Gas-assisted boiling incipience: comments on one formula, with problems and solutions

A vapour embryo sits on the circular mouth, radius r, of a cavity in a heated wall. The liquid has pressure p_l, the wall and the embryo have temperature T_w, and the embryo holds coolant vapour at partial pressure p_v and gas at partial pressure p_g. The surface tension is σ. The statement under comment is

(A) activation: p_v + p_g = p_l + 2σ/r, with p_v = p_sat(T_w) when ρ_v ≪ ρ_l
(B) small shifts: ΔT = T_w − T_s = T_s (2σ/r − p_g)/(ρ_v h_fg)

Here p_sat is the vapour pressure of the pure coolant over a flat surface, T_s is the temperature at which p_sat = p_l, ρ_v and ρ_l are the densities of pure saturated vapour and liquid at T_s, and h_fg is the latent heat per unit mass. Pressures are absolute. Vapour and gas form an ideal mixture, and gravity is left out across the embryo, so its surface is part of a sphere.

COMMENT 1, on "2σ/r": why the mouth radius is the radius of curvature

Problem 1. The contact line is held at the mouth while the cap rises to height h above it. Find the capillary pressure p_c(h) and its maximum.

Solution 1. The centre of the sphere, of radius R, lies a distance |h − R| from the mouth plane. Pythagoras gives R² = r² + (h − R)², hence R = (r² + h²)/(2h). The Young–Laplace law then gives

p_c(h) = 2σ/R = 4σh/(r² + h²)
dp_c/dh = 4σ(r² − h²)/(r² + h²)²

The derivative is positive for h < r and negative for h > r. The maximum therefore lies at h = r, where the cap is a hemisphere and p_c = 2σ/r. A flatter cap and a taller cap both have R > r. The contact angle drops out because the line is held at the mouth; it would re-enter if the line moved before h = r.

COMMENT 2, on "activates": why a balance of pressures marks the start of growth

Problem 2. Let the excess P = p_v + p_g − p_l stay constant while the cap moves. Find the resting heights for P > 0 and their stability, and show what happens at P = 2σ/r.

Solution 2. Put u = Pr/(2σ). The condition P = p_c(h) becomes uh² − 2rh + ur² = 0, with the roots

h₋ = r[1 − √(1 − u²)]/u and h₊ = r[1 + √(1 − u²)]/u

For 0 < u < 1 these satisfy h₋ < r < h₊. At h₋ a small bulge raises p_c above P, and the cap is pushed back: this state is stable. At h₊ a small bulge lowers p_c below P, and the cap runs away: this state is unstable.

At u = 1 the two states merge at h = r. For u > 1 the excess P is greater than p_c at every height, so no resting cap exists and the embryo grows. Equation (A) is thus the point at which the stable state disappears. The derivation used constant P, which requires that evaporation and the supply of gas keep pace with the growth.

COMMENT 3, on "ρ_v": why the liquid density is missing from (B)

Problem 3. The Clapeyron slope of p_sat contains 1/ρ_v − 1/ρ_l. Show that (B) nevertheless carries ρ_v alone, to first order in the shift.

Solution 3. The liquid around the embryo stays at p_l while the vapour pressure changes. Start from the flat equilibrium at T_s, where p_v = p_l, and change the temperature by dT. Per unit mass the chemical potentials change by

liquid: dμ = −s_l dT
vapour: dμ = −s_v dT + dp_v/ρ_v

Equality of the two, with s_v − s_l = h_fg/T_s, gives dp_v/dT = ρ_v h_fg/T_s. No liquid volume appears, because the liquid pressure did not change. Inserting p_v − p_l = 2σ/r − p_g from (A) yields (B).

The route through p_sat gives the same answer. Along the flat saturation curve both phases change pressure together, so

p_sat(T_w) − p_l = h_fg ΔT/[T_s(1/ρ_v − 1/ρ_l)]

Bringing the liquid back from p_sat to p_l lowers its vapour pressure to p_v = p_sat exp[−m(p_sat − p_l)/(ρ_l kT_w)], with m the molecular mass and k the Boltzmann constant. To first order, using ρ_v = m p_l/(kT_s), this is

p_v − p_l = (1 − ρ_v/ρ_l)(p_sat − p_l)

The product of the two relations is ρ_v h_fg ΔT/T_s: the liquid volume cancels. Replacing p_v by p_sat(T_w) in (A) therefore changes the excess pressure by the fraction ρ_v/ρ_l, a change that (B) does not contain.

The density in (B) belongs to the starting point of the expansion. It is the density of pure saturated vapour at T_s and p_l, and it is not reduced for the share of gas in the embryo.

COMMENT 4, on "small shifts": what has to be small

Problem 4. Take h_fg as constant and integrate the slope. Find T_w for a finite shift and the first correction to (B).

Solution 4. With ρ_v = m p_v/(kT), the slope becomes d(ln p_v)/dT = m h_fg/(kT²). Define

b = kT_s/(m h_fg) and s = (2σ/r − p_g)/p_l

Integration from T_s gives ln(p_v/p_l) = (1 − T_s/T_w)/b. Since (A) says p_v/p_l = 1 + s,

(C) T_w = T_s/[1 − b ln(1 + s)], for s > −1 and b ln(1 + s) < 1

Expansion in s gives

ΔT/T_s = bs − b(½ − b)s² + …

The first term is (B), because ρ_v h_fg = p_l/b. The relative correction is −(½ − b)s, so the quantity that must be small is the pressure ratio s. For b < ½ the correction lowers T_w to this order, whichever sign s has.

The sign of s follows from the numerator of (B). If p_g > 2σ/r, then s < 0 and the cavity activates below T_s. The superheat vanishes at the mouth radius r₀ = 2σ/p_g.

COMMENT 5, on "p_g": replenished gas and sealed gas

Problem 5. A cavity of volume V₀ below its mouth holds a fixed number of gas molecules at constant temperature. Let p_g denote the gas pressure at h = r. Does (A) still give the threshold?

Solution 5. Integrating over circular slices gives the cap volume V(h) = πh(3r² + h²)/6, so V(r) = 2πr³/3 and dV/dh = πr² at h = r. The vapour excess needed to hold the cap at height h is

E(h) = p_c(h) − p_g [V₀ + V(r)]/[V₀ + V(h)]

At h = r the capillary term is stationary, which leaves

dE/dh = p_g πr²/[V₀ + 2πr³/3] > 0

The needed excess is still rising at the hemisphere, because the gas thins out as the cap grows. Its maximum lies at some h > r and is greater than 2σ/r − p_g. For sealed gas (A) is thus a lower bound on the required vapour pressure. It becomes the threshold when dissolved gas enters fast enough to hold p_g constant, which is the premise of Comment 2.

COMMENT 6, on "T_s taken at p_l": the reference temperature decides what the gas appears to do

Problem 6. In a closed evaporator the space above the liquid holds saturated vapour and gas at partial pressure p_a. The dissolved mole fraction x is uniform and follows Henry's law, gas pressure = Kx. Hydrostatic pressure is left out and ρ_v ≪ ρ_l.
(a) Compare T_w with the temperature T_f of the free surface.
(b) Dissolved gas also dilutes the coolant. Compare this loss with the gain from p_g.

Solution 6. (a) At the free surface p_l = p_sat(T_f) + p_a, with x = p_a/K_f. At the wall p_g = K_w x = (K_w/K_f)p_a. Inserting both in (A) gives

p_sat(T_w) − p_sat(T_f) = 2σ/r − (K_w/K_f − 1)p_a

For K_w = K_f the gas pressure cancels: the wall must exceed the free surface by the full capillary pressure, expressed as a difference of vapour pressures. There is no conflict with (B). At fixed p_l the gas lowers T_w, and it lowers T_f as well, since the vapour then carries less of the total pressure. The reduction in (B) refers to T_s(p_l), which lies above T_f when p_a > 0.

(b) For an ideal dilute solution Raoult's law multiplies p_v by 1 − x. To first order the wall must make up a vapour pressure p_l x, which costs ΔT = bT_s x. The gain from p_g = Kx is bT_s Kx/p_l. The ratio of loss to gain is p_l/K, so dilution may be dropped when K ≫ p_l.

COMMENT 7, on using the formula: a methanol-type coolant with residual air on silicon

Problem 7. A silicon evaporator wall of thickness 0.5 mm has cavities of mouth radius 2 µm and depth 4 µm, taken as cylinders. The liquid is at p_l = 100 kPa, and residual air has p_a = 5 kPa above it. A flux φ = 2 W/cm² enters through the dry face.

The coolant is a model liquid with the molecular mass of methanol, 32.04 amu. Its other properties are assumed: T_s = 340 K at p_l, h_fg = 1100 kJ/kg, σ = 0.02 N/m, ρ_l = 750 kg/m³, and K = 300 MPa for air at wall and free surface alike. The conductivity of silicon is k_Si = 130 W/(m K), a compiled value (Ioffe Institute, temperature not stated), taken as constant here. Find the superheat at incipience and the temperature of the dry face.

Solution 7. Equal Henry constants give p_g = p_a. The ideal-gas law gives ρ_v = 1.13 kg/m³, and the capillary pressure is 2σ/r = 20 kPa. Then b = 0.0802 and s = 0.150. Equations (B) and (C) give:

Superheat above T_s(p_l)
without air, (B): 5.45 K
without air, (C): 5.05 K
with air, (B): 4.09 K
with air, (C): 3.85 K

By (C) the air lowers the required superheat by 1.19 K. With air, (B) lies above (C) by 6.1 percent, in the direction found in Comment 4. The superheat would vanish for a mouth radius r₀ = 8 µm.

Equation (B) is compared with (C), without air and with air at p_g = 5 kPa, as the mouth radius varies at p_l = 100 kPa and fixed coolant properties. The two equations separate towards small mouths, where (B) gives the larger superheat. With air they meet at r₀, and wider mouths activate below T_s.

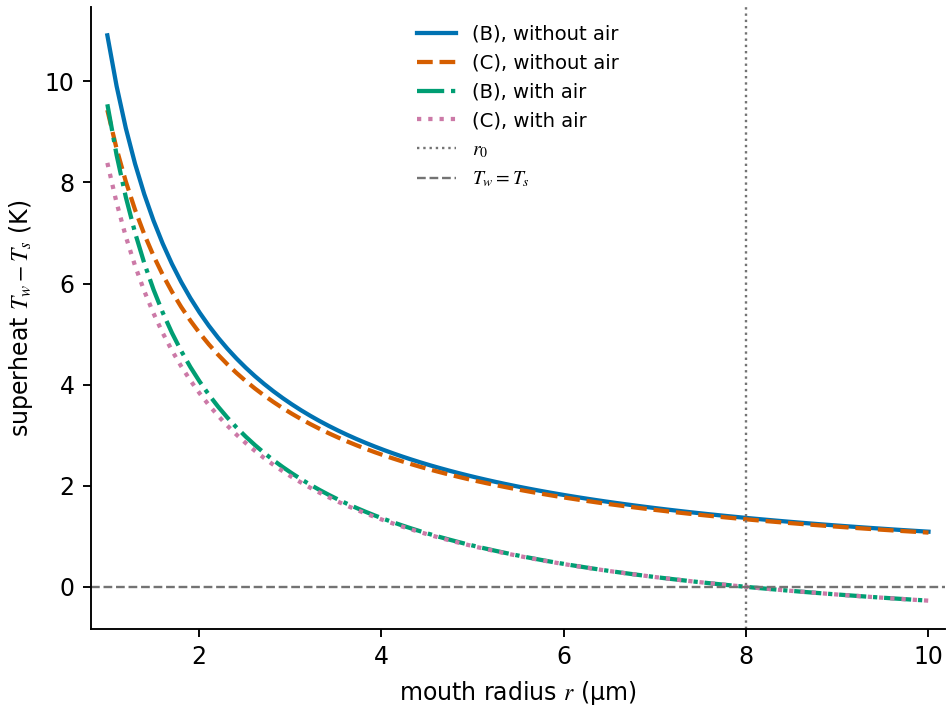

The premises can be checked within the model:

Liquid volume: ρ_v/ρ_l = 0.0015, the fraction by which p_sat and p_v differ in their excess over p_l.
Dilution: p_l/K = 3.3 × 10⁻⁴, the ratio of loss to gain.
Sealed air: the vapour excess needed rises from 15.00 kPa to 15.10 kPa, reached at h = 1.11 r.

The free surface is at T_f = 338.61 K, and the wall at incipience is at T_w = 343.85 K. The difference T_w − T_f = 5.25 K is larger than the air-free superheat from (C), although T_w itself is lower than without air. Comment 6 gives the reason: the vapour-pressure difference is 2σ/r in both cases, and with air it is measured from a lower temperature, where the vapour-pressure curve of this model is less steep.

Steady one-dimensional conduction adds φd/k_Si = 0.0769 K across the silicon, where d is its thickness. The dry face therefore stands at 343.93 K when the cavity activates. These temperatures belong to the model coolant with its assumed properties, for replenished air and an embryo at the temperature of the wetted wall.